SOLUTION KEY: LIFETIME OF A Cu FILAMENT IN HfO₂ LIMITED BY SURFACE DIFFUSION

PROBLEM (30 marks)

A Cu filament of radius r bridges an HfO₂ film of thickness L = 5 nm at T = 300 K. After the bias is removed, atoms diffuse along the filament surface. Find how the retention time t depends on each parameter, locate the crossovers, and evaluate t for r = 0.6, 1.0 and 1.5 nm.

Premises and conventions

• The filament is a continuum cylinder with an isotropic interface energy γ. The oxide adapts to its shape without stress.
• Matter moves by surface diffusion at uniform temperature, with no electric driving force.
• κ is the sum of the two principal curvatures, positive for a convex filament. The chemical potential relative to a flat surface is γΩκ, where Ω is the atomic volume.
• The electrodes pass no atoms and meet the filament at a right angle.
• The initial ripple has amplitude ε₀ ≪ r in the fastest-growing allowed mode. The retention time is defined by extending its linear growth until the amplitude equals r.

(a) GROWTH RATE (5 marks)

With n_s mobile atoms per area and surface diffusion coefficient D_s, the surface flux is

J = −(D_s n_s/k_BT) ∇_s(γΩκ).

Conservation of atoms gives the outward normal velocity

v = −Ω ∇_s·J = B ∇_s²κ, B = D_s γ Ω² n_s/(k_BT).

For the surface R(z) = r + ε cos qz, the curvature to first order is

κ = 1/r + ε(q² − 1/r²) cos qz.

The surface Laplacian multiplies the ripple by −q². Hence dε/dt = σε with

σ = B q²(1/r² − q²).

A ripple cos(nθ) cos(qz) around the circumference has the rate

σ_n = −B(q² + n²/r²)(q² + (n² − 1)/r²).

This is not positive for n ≥ 1, so growth requires n = 0.

(b) DIMENSIONAL ANALYSIS (3 marks)

B has the dimension length⁴/time. In the evolution law it is the one coefficient that contains time. The other quantities are the lengths r, L and ε₀, so

t = (r⁴/B) F(L/r, ε₀/r).

If all three lengths are multiplied by c, t is multiplied by c⁴. If r alone changes, F changes too, and the local exponent can differ from 4.

Integrating dε/dt = σε from ε₀ to r gives

t = r⁴Λ/(B s), Λ = ln(r/ε₀), s = σr⁴/B.

The material parameters enter through B: t varies as 1/γ, 1/n_s, 1/D_s and 1/Ω² when the others are held fixed. These power laws have no crossover.

(c) WAVENUMBER (4 marks)

Let x = qr. Then

s = x²(1 − x²) = 1/4 − (x² − 1/2)².

Long waves, x ≪ 1: σ = (Bq²/r²)(1 − x²). The circumferential curvature drives growth, and the axial curvature supplies the correction.

Short waves, x ≫ 1: σ = −Bq⁴(1 − 1/x²). The axial curvature smooths the ripple.

The sign changes at x = 1, where the wavelength is 2πr. The completed square gives the maximum at x = 1/√2:

λ* = 2π√2 r, σ* = B/(4r⁴).

For a filament with L ≫ r,

t_long = (4r⁴/B) Λ.

At fixed ε₀/r this is proportional to the fourth power of the diameter.

(d) FILM THICKNESS (7 marks)

At r = 1.0 nm, λ* is 8.89 nm, which exceeds the film thickness. The end conditions require zero slope and zero flux, so the allowed ripples are cos(mπz/L), with m = 1, 2, … and x = mπr/L. A half wave fits in the film.

Thin film. Growth needs x < 1 for m = 1, which means

L > πr, or r < r_c = L/π = 1.59 nm.

A thicker filament does not break up by this linear mechanism. Just inside the limit, put L/(πr) = 1 + η. Expansion gives

s = 2η − 7η² + …

At fixed ε₀/r, t therefore diverges as Λ/(2η) in units of r⁴/B. At r = 1.5 nm the two terms give s = 0.0960, and the full expression gives 0.0993.

Mode changes. Modes m and m + 1 grow equally fast when their values of x² add to 1:

L/r = π√(m² + (m + 1)²).

Mode 1 is fastest for π < L/r < π√5, which here means 0.712 nm < r < 1.59 nm. It thins the filament at one electrode. Its rate equals the long-filament value at L = √2 πr, or r = 1.13 nm.

Thick film. Between successive changes, s rises to 1/4 and falls again, so its dips lie at the changes. There

1/4 − s = π²r²/(2L²) − π⁴r⁴/(4L⁴).

For L ≫ r, the time at a dip is t_long(1 + 2π²r²/L² + …). The correction vanishes as L/r grows, which recovers part (c).

Local exponent. In mode 1 at fixed L and fixed ε₀/r,

d ln t/d ln r = 2/(1 − x²), x = πr/L.

It equals 5/2 at the change to mode 2, 4 at x² = 1/2, and diverges at r_c. On the mode-2 side of the change, x² = 4/5 and the corresponding exponent is 10. The fourth power is thus the long-filament law, while a thin film gives a slope that depends on r/L.

(e) INITIAL RIPPLE (2 marks)

If ε₀ is fixed instead of ε₀/r, the factor Λ adds 1/Λ to the exponent. For a long filament,

d ln t/d ln r = 4 + 1/Λ.

For ε₀ ≪ r the exponent tends to 4. The two terms are equal at Λ = 1/4, or ε₀ = r e^(−1/4), which is the crossover of the formula. As ε₀ approaches r, Λ = d + d²/2 + … with d = 1 − ε₀/r. The crossover and this last limit are formal, because they leave the small-ripple premise.

(f) TEMPERATURE (3 marks)

Let each surface atom make uncorrelated hops of length a at the total rate ν exp(−E/k_BT). In two dimensions

D_s = (a²ν/4) exp(−E/k_BT).

With E, ν, γ, Ω and n_s independent of temperature,

t ∝ k_BT exp(E/k_BT), d ln t/d(1/k_BT) = E − k_BT.

For k_BT ≪ E the law is of Arrhenius form, with the apparent energy lowered by k_BT. For k_BT ≫ E the formula gives t ∝ T(1 + E/k_BT + …). The two trends meet in a minimum at k_BT = E.

The model assumes E = 0.5 eV, which puts this formal crossover at 5800 K. The stated temperature lies on the Arrhenius side, where the apparent energy is 0.474 eV. Heating from 300 K to 360 K shortens t by a factor of 20.9.

(g) COMPLIANCE CURRENT (4 marks)

Suppose that forming stops when the filament carries the compliance current I at a fixed voltage V_c. The model adds the resistance of the cylinder to two equal end resistances:

V_c/I = ρL/(πr²) + ρ/(2r).

Define r₀² = ρLI/(πV_c). Solving the quadratic equation gives

r = πr₀²/(4L) + √(r₀² + π²r₀⁴/(16L²)).

Small current, r₀ ≪ L: r⁴ = r₀⁴(1 + πr₀/L + …), so r⁴ ∝ I² to leading order.

Large current, r₀ ≫ L: r = ρI/(2V_c) + 2L/π + …, so r⁴ ∝ I⁴ to leading order.

The two resistances are equal at r = 2L/π. This is twice r_c, so the fourth-power current regime lies where the filament no longer breaks up. In the unstable range,

d ln r⁴/d ln I = 4(2 + x)/(4 + x), x = πr/L,

which rises from 2 to 12/5 as x goes from 0 to 1. The stability limit corresponds to

I_c = 2V_cL/(3πρ).

For mode 1 at fixed ε₀, the full current exponent is

d ln t/d ln I = [2/(1 − x²) + 1/Λ](2 + x)/(4 + x).

It diverges as I approaches I_c from below. The steepest current dependence in mode 1 therefore comes from the finite film thickness.

(h) NUMBERS (2 marks)

The model sets ν = k_BΘ/h, with the compiled Debye temperature Θ = 343 K for fcc Cu (listed by Wikipedia). Besides E, the assumed parameters are:

a = 0.25 nm
γ = 1.5 J/m²
Ω = 0.012 nm³
n_s = 15 nm⁻²
ε₀ = 0.1 nm
ρ = 10⁻⁶ Ω m
V_c = 0.2 V

They give D_s = 4.45 × 10⁻¹⁶ m²/s and B = 348 nm⁴/s. The model times are:

r (nm) | fastest m | s | t (ms) | t_long (ms)
0.6 | 2 | 0.245 | 2.72 | 2.67
1.0 | 1 | 0.239 | 27.7 | 26.5
1.5 | 1 | 0.0993 | 397 | 158

From r = 1.0 nm to 1.5 nm, t grows by a factor of 14.3, whereas t_long grows by 5.95. The difference is the slowing near r_c.

The retention time t is plotted against r at fixed L = 5 nm, T = 300 K and ε₀ = 0.1 nm, with the other parameters as listed above. The film curve touches the long-filament law once in each mode and has a kink at r = 0.712 nm, where the fastest mode changes. Towards r_c = 1.59 nm it climbs steeply away from that law.

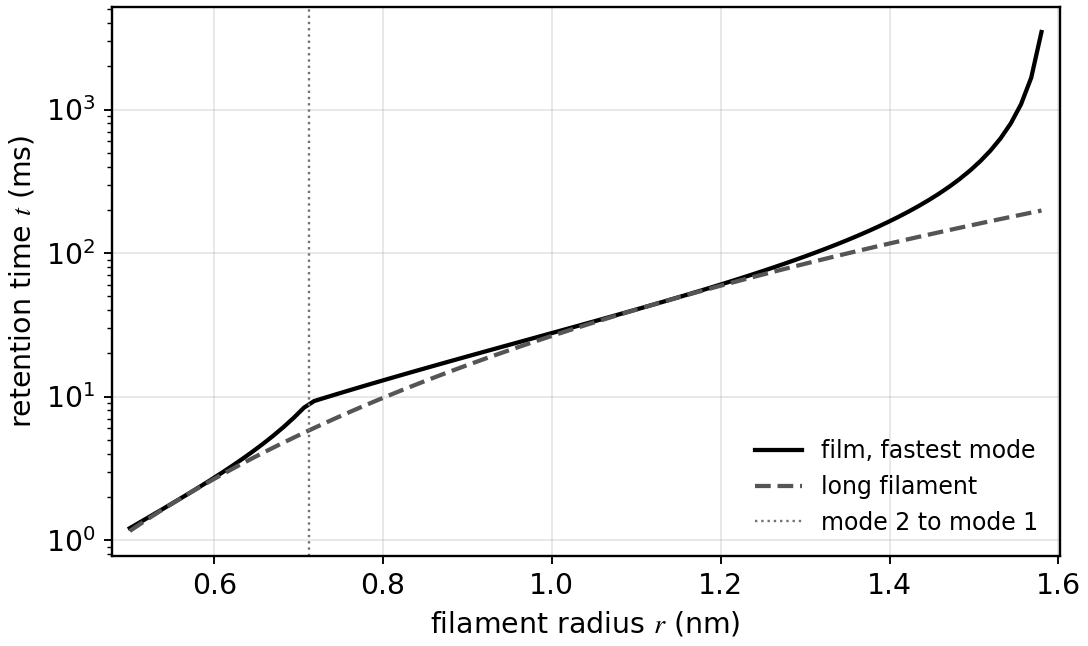

At r = 1.0 nm the model compliance current is 9.56 × 10⁻⁵ A, and the local exponents are 3.74 in radius and 2.12 in current. The current limit is I_c = 2.12 × 10⁻⁴ A.

FINAL RESULT

Long filament: t = (4r⁴/B) ln(r/ε₀).
Film with π < L/r < π√5: t = ln(r/ε₀)/[B(π/L)²(1/r² − π²/L²)].
Film with L ≤ πr: no linear breakup by surface diffusion.